# Full-silicidation time of slabs, wires and spheres: limits and scaling

## Model and dimensionless groups

A silicon body lies in metal at constant temperature. It is a slab of half-thickness $r_0$ reacted from both faces ($d=1$), a long cylindrical wire of radius $r_0$ ($d=2$), or a sphere of radius $r_0$ ($d=3$). Let $\rho$ be the distance from the midplane, axis or centre. One silicide phase grows as a shell between the silicon core, $\rho=r(t)$, and the outer surface, $\rho=R(t)$. The full-silicidation time $t_f$ is the time at which $r$ reaches zero. The premises are:

- Silicon is immobile, and metal diffuses inward with constant diffusivity $D$. Its mobile concentration $c$ is counted from the value in equilibrium with silicon, and the surrounding metal holds $c=c_0$ at $R$.
- Metal atoms react at the core at the rate $kc$ per unit area. Each adds a silicide volume $\Omega$ and removes a silicon volume $\Omega/Z$.
- The shell is incompressible and is displaced without stress. No parameter depends on curvature.

Volume conservation gives $R^d=r^d+Z(r_0^d-r^d)$ and the shell velocity $v=(1-Z)\dot r\,(r/\rho)^{d-1}$. In the shell,

$$\frac{\partial c}{\partial t}+v\frac{\partial c}{\partial\rho}=\frac{D}{\rho^{d-1}}\frac{\partial}{\partial\rho}\left(\rho^{d-1}\frac{\partial c}{\partial\rho}\right),\tag{1}$$

and at $\rho=r$,

$$-Z\dot r=\Omega kc,\qquad D\frac{\partial c}{\partial\rho}=kc\,(1+\Omega c).\tag{2}$$

The term $\Omega c$ accounts for the mobile metal that fills the new silicide.

The five quantities $r_0,D,k,c_0,\Omega$ involve three dimensions: length, time and number of atoms. Buckingham's theorem leaves two groups besides $Z$,

$$\varepsilon=\Omega c_0,\qquad \lambda=\frac{\ell}{r_0},\qquad\text{with }\ell=\frac Dk .$$

Here $\varepsilon$ compares mobile with bound metal, and $\lambda$ compares interface with diffusion resistance. With $K=2\varepsilon D$,

$$t_f=\frac{r_0^2}{K}\,\Phi_d(\varepsilon,\lambda,Z),$$

where $\Phi_d$ is dimensionless. For an instantaneous reaction ($\lambda=0$), $t_f$ is therefore proportional to $r_0^2$ at any $\varepsilon$ and $Z$.

## The quasi-steady limit

In the units $r_0$, $c_0$ and $r_0^2/K$, the left side of (1) carries a factor $2\varepsilon$, and $\Omega c$ is of order $\varepsilon$. Both drop out as $\varepsilon\to0$ at fixed $\lambda$ and $Z$, so $\rho^{d-1}\partial c/\partial\rho$ is uniform across the shell. Equation (2) then gives $c(r)=c_0\ell/(\ell+L)$ and

$$-\dot r=\frac{K}{2Z(\ell+L)},\qquad L(r)=r^{d-1}\int_r^R\rho^{1-d}\,d\rho .\tag{3}$$

For a slab, $L$ is the silicide thickness $x=Z(r_0-r)$, and (3) integrates to $x^2+2\ell x=Kt$. Thus $K$ is the constant of planar parabolic growth, $x^2=Kt$ at $\ell=0$.

For equal volumes ($Z=1$), $R=r_0$, and exchanging the order of integration gives

$$\int_0^{r_0}L\,dr=\int_0^{r_0}\rho^{1-d}\,\frac{\rho^d}{d}\,d\rho=\frac{r_0^2}{2d}.\tag{4}$$

For $\varepsilon\to0$, $\lambda=0$ and $Z=1$, the full-silicidation time is therefore

$$\boxed{t_D=\frac{r_0^2}{dK}}\tag{5}$$

that is, $r_0^2/K$ for the slab, half of this for the cylinder and a third of it for the sphere.

Under the same premises, integrating (3) down to $\sigma=r/r_0$ gives the course of the reaction:

| Shape | $L/r_0$ | Remaining fraction of time, $1-t/t_D$ |
|---|---|---|
| Slab | $1-\sigma$ | $2\sigma(1-\sigma/2)$ |
| Cylinder | $\sigma\ln(1/\sigma)$ | $\sigma^2[1+2\ln(1/\sigma)]$ |
| Sphere | $\sigma(1-\sigma)$ | $3\sigma^2(1-2\sigma/3)$ |

At small reacted depth $y=1-\sigma$ these expand to

$$\frac{Kt}{r_0^2}=y^2\left[1-\frac{d-1}{3}\,y+O(y^2)\right].$$

All three shapes start with the planar law, and curvature shortens the time by a relative amount proportional to $y$. Near completion the slab core vanishes linearly in the remaining time, and the spherical core as its square root.

## Small and large volume ratio

For general $Z$ and $\lambda$, still with $\varepsilon\to0$, equation (3) gives

$$t_f=f_d(Z)\,\frac{r_0^2}{dK}+\frac{2Z\ell r_0}{K},\qquad f_d=\frac{2dZ}{r_0^2}\int_0^{r_0}L\,dr .\tag{6}$$

Put $u=(r/r_0)^d$ and $U=(R/r_0)^d=Z-(Z-1)u$. Then $f_d=2Z\int_0^1G\,du$, with $G=U-u$, $\tfrac12\ln(U/u)$ and $u^{-1/3}-U^{-1/3}$ for the slab, cylinder and sphere, respectively. Integration and expansion give:

| Shape | $f_d$ | $Z\ll1$ | $Z\gg1$ |
|---|---|---|---|
| Slab | $Z^2$ | $Z^2$ | $Z^2$ |
| Cylinder | $\dfrac{Z^2\ln Z}{Z-1}$ | $Z^2\ln(1/Z)\,(1+Z+\dots)$ | $Z\ln Z\,(1+Z^{-1}+\dots)$ |
| Sphere | $\dfrac{3Z^{5/3}}{1+Z^{1/3}+Z^{2/3}}$ | $3Z^{5/3}(1-Z^{1/3}+\dots)$ | $3Z(1-Z^{-1/3}+\dots)$ |

The expansion parameters reach unity at $Z=1$. Around this crossover,

$$f_d=1+\left(1+\frac1d\right)(Z-1)+O\big((Z-1)^2\big).$$

One factor $Z$ in $f_d$ counts the metal needed per volume of silicon. The slab acquires a second from its thicker shell. In the sphere $L=r(1-r/R)$ saturates at $r$ as $R$ grows, so $f_3$ becomes linear in $Z$.

## Small and large size

The two terms of (6) are equal at

$$r_\times=\frac{2dZ\ell}{f_d(Z)},\tag{7}$$

which for $Z=1$ is $2\ell$, $4\ell$ or $6\ell$. Equation (6) can be written in two forms, each displaying one limit and its correction:

$$t_f=\frac{f_d\,r_0^2}{dK}\left(1+\frac{r_\times}{r_0}\right)=\frac{Zr_0}{\Omega kc_0}\left(1+\frac{r_0}{r_\times}\right).$$

For $r_0\gg r_\times$ diffusion controls the time. For $r_0\ll r_\times$ the interface controls it, and the leading term depends on neither shape nor $D$. The local size exponent,

$$n=\frac{\partial\ln t_f}{\partial\ln r_0}=\frac{2r_0+r_\times}{r_0+r_\times},$$

rises from 1 to 2 and equals $3/2$ at the crossover.

Control also changes during the reaction. In a sphere with $Z=1$, $L$ has its maximum $r_0/4$ at $r=r_0/2$. If $r_0>4\ell$, the diffusion resistance exceeds the interface resistance for $r_-<r<r_+$, where

$$r_\pm=\frac{r_0}{2}\left(1\pm\sqrt{1-4\lambda}\right).\tag{8}$$

For any $\ell>0$ such a sphere begins and ends under interface control.

## Small and large storage of mobile metal

Take $Z=1$ and any $\varepsilon$. Define

$$g(\rho)=\int_\rho^{r_0}\xi^{1-d}\,d\xi,\qquad M(t)=\int_r^{r_0}c\,g\,\rho^{d-1}\,d\rho ,$$

so that $g\rho^{d-1}=L(\rho)$. Differentiating $M$, inserting (1), integrating by parts and using (2) gives

$$\dot M=D[c_0-c(r)]-L(r)\left[D\frac{\partial c}{\partial\rho}+\dot r c\right]_{\rho=r}=Dc_0+\frac{\dot r}{\Omega}\,[\ell+L(r)].$$

Initially $M=0$. By (4), its final value is $\theta c_0r_0^2/(2d)$, where $\theta$ is the mean of $c/c_0$ at $t_f$ with weight $L(\rho)$. Integration over time yields

$$t_f=(1+\varepsilon\theta)\,\frac{r_0^2}{dK}+\frac{2\ell r_0}{K}.\tag{9}$$

The maximum principle gives $0\le c\le c_0$, hence $0\le\theta\le1$. Storage therefore lengthens the quasi-steady time by at most $\varepsilon t_D$, and cannot add as much as $t_D$ while $\varepsilon<1$.

Now set $\lambda=0$. As $\varepsilon\to0$ at fixed $r$, the profile tends to $c/c_0=1-g(\rho)/g(r)$. For the slab it ends as $\rho/r_0$, giving $\theta=1/3$. For the cylinder and sphere, $g(r)$ diverges as $r\to0$, so this profile approaches unity. Moreover $c$ rises with time at each point, by the maximum principle applied to $\partial c/\partial t$, which vanishes at $r_0$ and is positive at the front. The final profile is thus confined between the quasi-steady one and $c_0$, and $\theta\to1$:

$$\frac{t_f}{t_D}=\begin{cases}1+\varepsilon/3+o(\varepsilon),&\text{slab},\\ 1+\varepsilon+o(\varepsilon),&\text{cylinder and sphere}.\end{cases}$$

For the slab at any $\varepsilon$, equations (1) and (2) with $\lambda=0$ are solved by

$$\frac{c}{c_0}=1-\frac{\operatorname{erf}\left[(r_0-\rho)/(2\sqrt{Dt})\right]}{\operatorname{erf}\beta},\qquad \sqrt\pi\,\beta e^{\beta^2}\operatorname{erf}\beta=\varepsilon ,$$

with the front at depth $2\beta\sqrt{Dt}$. Hence $t_f=r_0^2/(4D\beta^2)$ and $t_f/t_D=\varepsilon/(2\beta^2)$. The crossover $t_f=2t_D$ lies at $\varepsilon$ = 3.92. For $\varepsilon\gg1$, taking logarithms gives

$$t_f=\frac{r_0^2}{4D\left[\ln\varepsilon-\tfrac12\ln(\pi\ln\varepsilon)+o(1)\right]},$$

so the $1/\varepsilon$ dependence of (5) gives way to a logarithmic one. For all three shapes at $\lambda=0$, equation (9) supplies the bound $t_f\le(1+1/\varepsilon)\,r_0^2/(2dD)$.

## A silicon nanoparticle in nickel

Model the particle as a sphere, and the nickel matrix as a reservoir that stays in contact and yields without stress. The assumed parameters are $D$ = 100 nm²/s, $k$ = 50 nm/s, $\Omega$ = 0.025 nm³ and $c_0$ = 4 × 10²⁰ cm⁻³. Equal volumes are compared with an assumed ratio $Z$ = 1.2. The results below belong to this model.

These inputs give $\varepsilon$ = 0.0100, $K$ = 2 nm²/s and $\ell$ = 2 nm. The crossover radius (7) is 12 nm for equal volumes. With expansion, $f_3$ = 1.27 and the crossover moves to 11.3 nm. Equations (5) and (6) give:

| $r_0$ (nm) | $t_D$ (s) | $t_f$ at $Z=1$ (s) | $n$ at $Z=1$ | $t_f$ at $Z$ = 1.2 (s) |
|---|---|---|---|---|
| 2 | 0.667 | 4.67 | 1.14 | 5.65 |
| 20 | 66.7 | 107 | 1.62 | 133 |
| 200 | 6670 | 7070 | 1.94 | 8970 |

The smallest particle lies on the interface side of the crossover, and the other two lie on the diffusion side.

The plot below shows $t_f$ from (6) against $r_0$ for the three shapes, at $Z=1$, $K$ = 2 nm²/s and $\ell$ = 2 nm. At small size the curves approach the common interface limit $2\ell r_0/K$, while at large size they grow as $r_0^2$ and separate toward the ratios $1:1/2:1/3$ for slab, wire and sphere. The sphere's two limits cross at $r_\times$ = 12 nm, where its full time is twice either one.

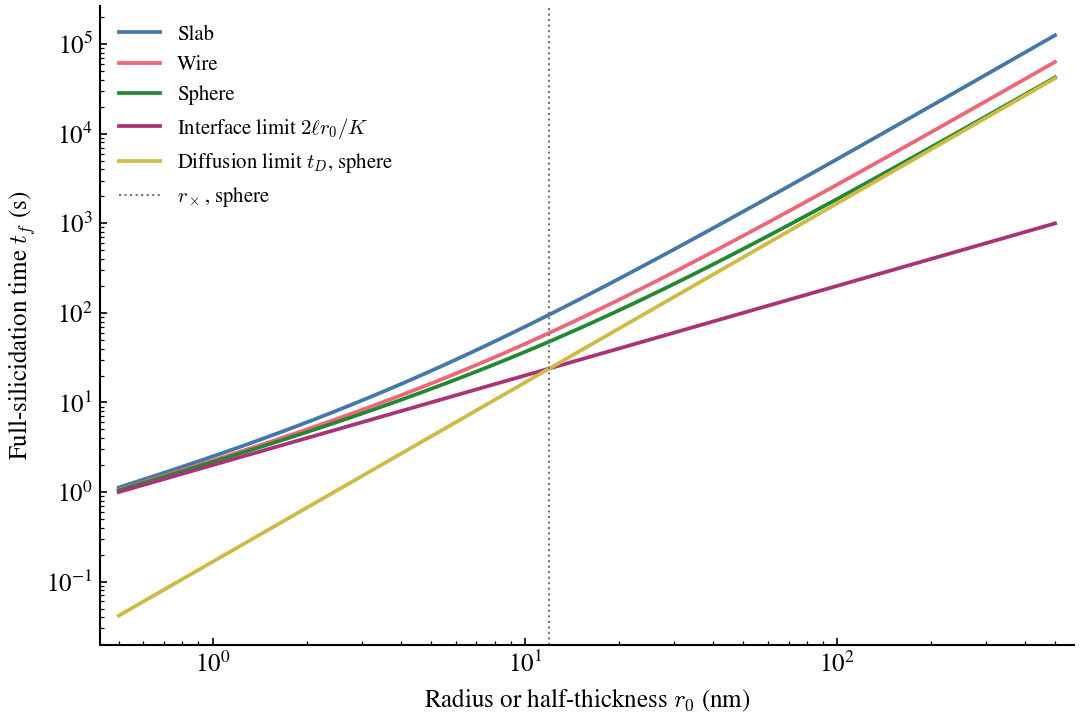

For $r_0$ = 20 nm, equation (5) gives 66.7 s for the sphere, against 100 s for a wire and 200 s for a slab. At equal volumes, (8) places this sphere under diffusion control while its core shrinks from 17.7 nm to 2.25 nm. The interface reaction is the largest of the three corrections and adds 40 s. Expansion adds a further 26.2 s. Storage, evaluated at $Z=1$ from (9), is the smallest and adds at most 0.667 s.